# Two lattices with the same number of sites

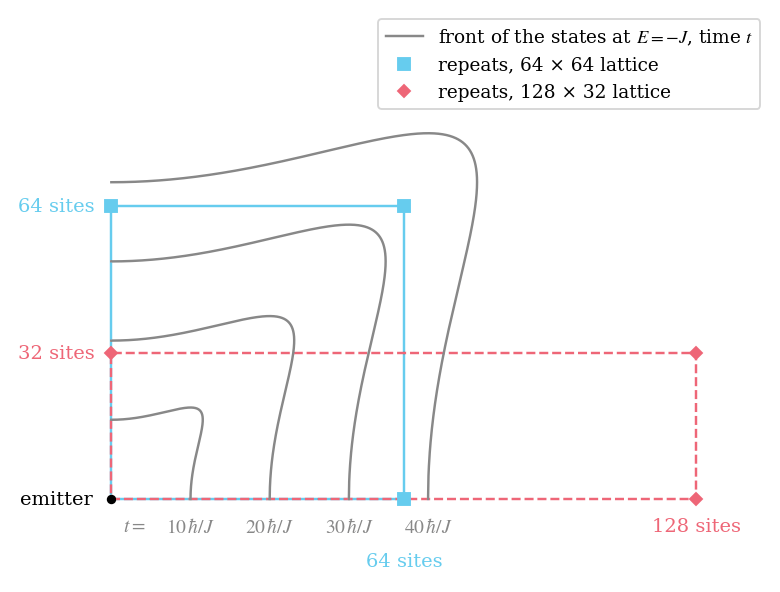

The black dot is an excited emitter, weakly coupled to a square lattice on which an excitation hops with strength $J$. The lattice is finite, with opposite edges joined. Each coloured marker is therefore the emitter itself, met again after a trip round the lattice.

At first the emitter loses its excitation at a steady rate, as if the lattice were endless. When does it notice that the lattice is finite? Here are two explanations.

**One: it resolves the separate energy levels.** Both lattices have 4096 sites, so their average level spacing is the same, about $0.00172\,J$ near the emitter's energy, $E=-J$. Resolving that spacing takes roughly $2\pi\hbar/(0.00172\,J)\approx3700\,\hbar/J$, whatever the lattice's shape.

**Two: the wave comes back.** Then shape matters, and the grey curves give us the timetable. They show how far states at the emitter's energy have travelled, calculated from their velocities on the lattice.

Look at the red diamond on the left edge. The second curve meets that edge just above it, at about 35 sites, after $20\,\hbar/J$. The front grows in proportion to time, so it reaches the diamond at about $20\times32/35\approx18\,\hbar/J$.

Now the blue squares. Let the third curve grow into the fourth, and watch which square it swallows first. Distance alone would give you the wrong order. A state moving diagonally can have large horizontal and vertical velocities at once, and that pushes the front out into a bulge. Estimate the time for that first square as we did for the diamond, and write it down. It is our second prediction.

So here is the calculation I would run. Put the same emitter on each lattice, with a coupling so weak that it stays mostly excited throughout. Follow the probability that it has left, up to $50\,\hbar/J$, and plot the slope of that probability against time.

- If level spacing decides, the two slopes stay steady and equal to the end of the run.
- If the returning wave decides, the long lattice departs from the steady rate near $18\,\hbar/J$, and the square one holds on until about the time you wrote down.

Two precautions. Don't expect a sharp kink: over so short a time the energy isn't sharply fixed, and somewhat faster states arrive ahead of the grey front. And repeat the run at a few slightly different emitter energies. The returning wave can raise or lower the rate, depending on its phase, and at one unlucky energy its effect might nearly vanish.

What makes this a fair test is that we rearrange the sites without adding any. If the timing changes, the number of sites alone cannot be what sets it.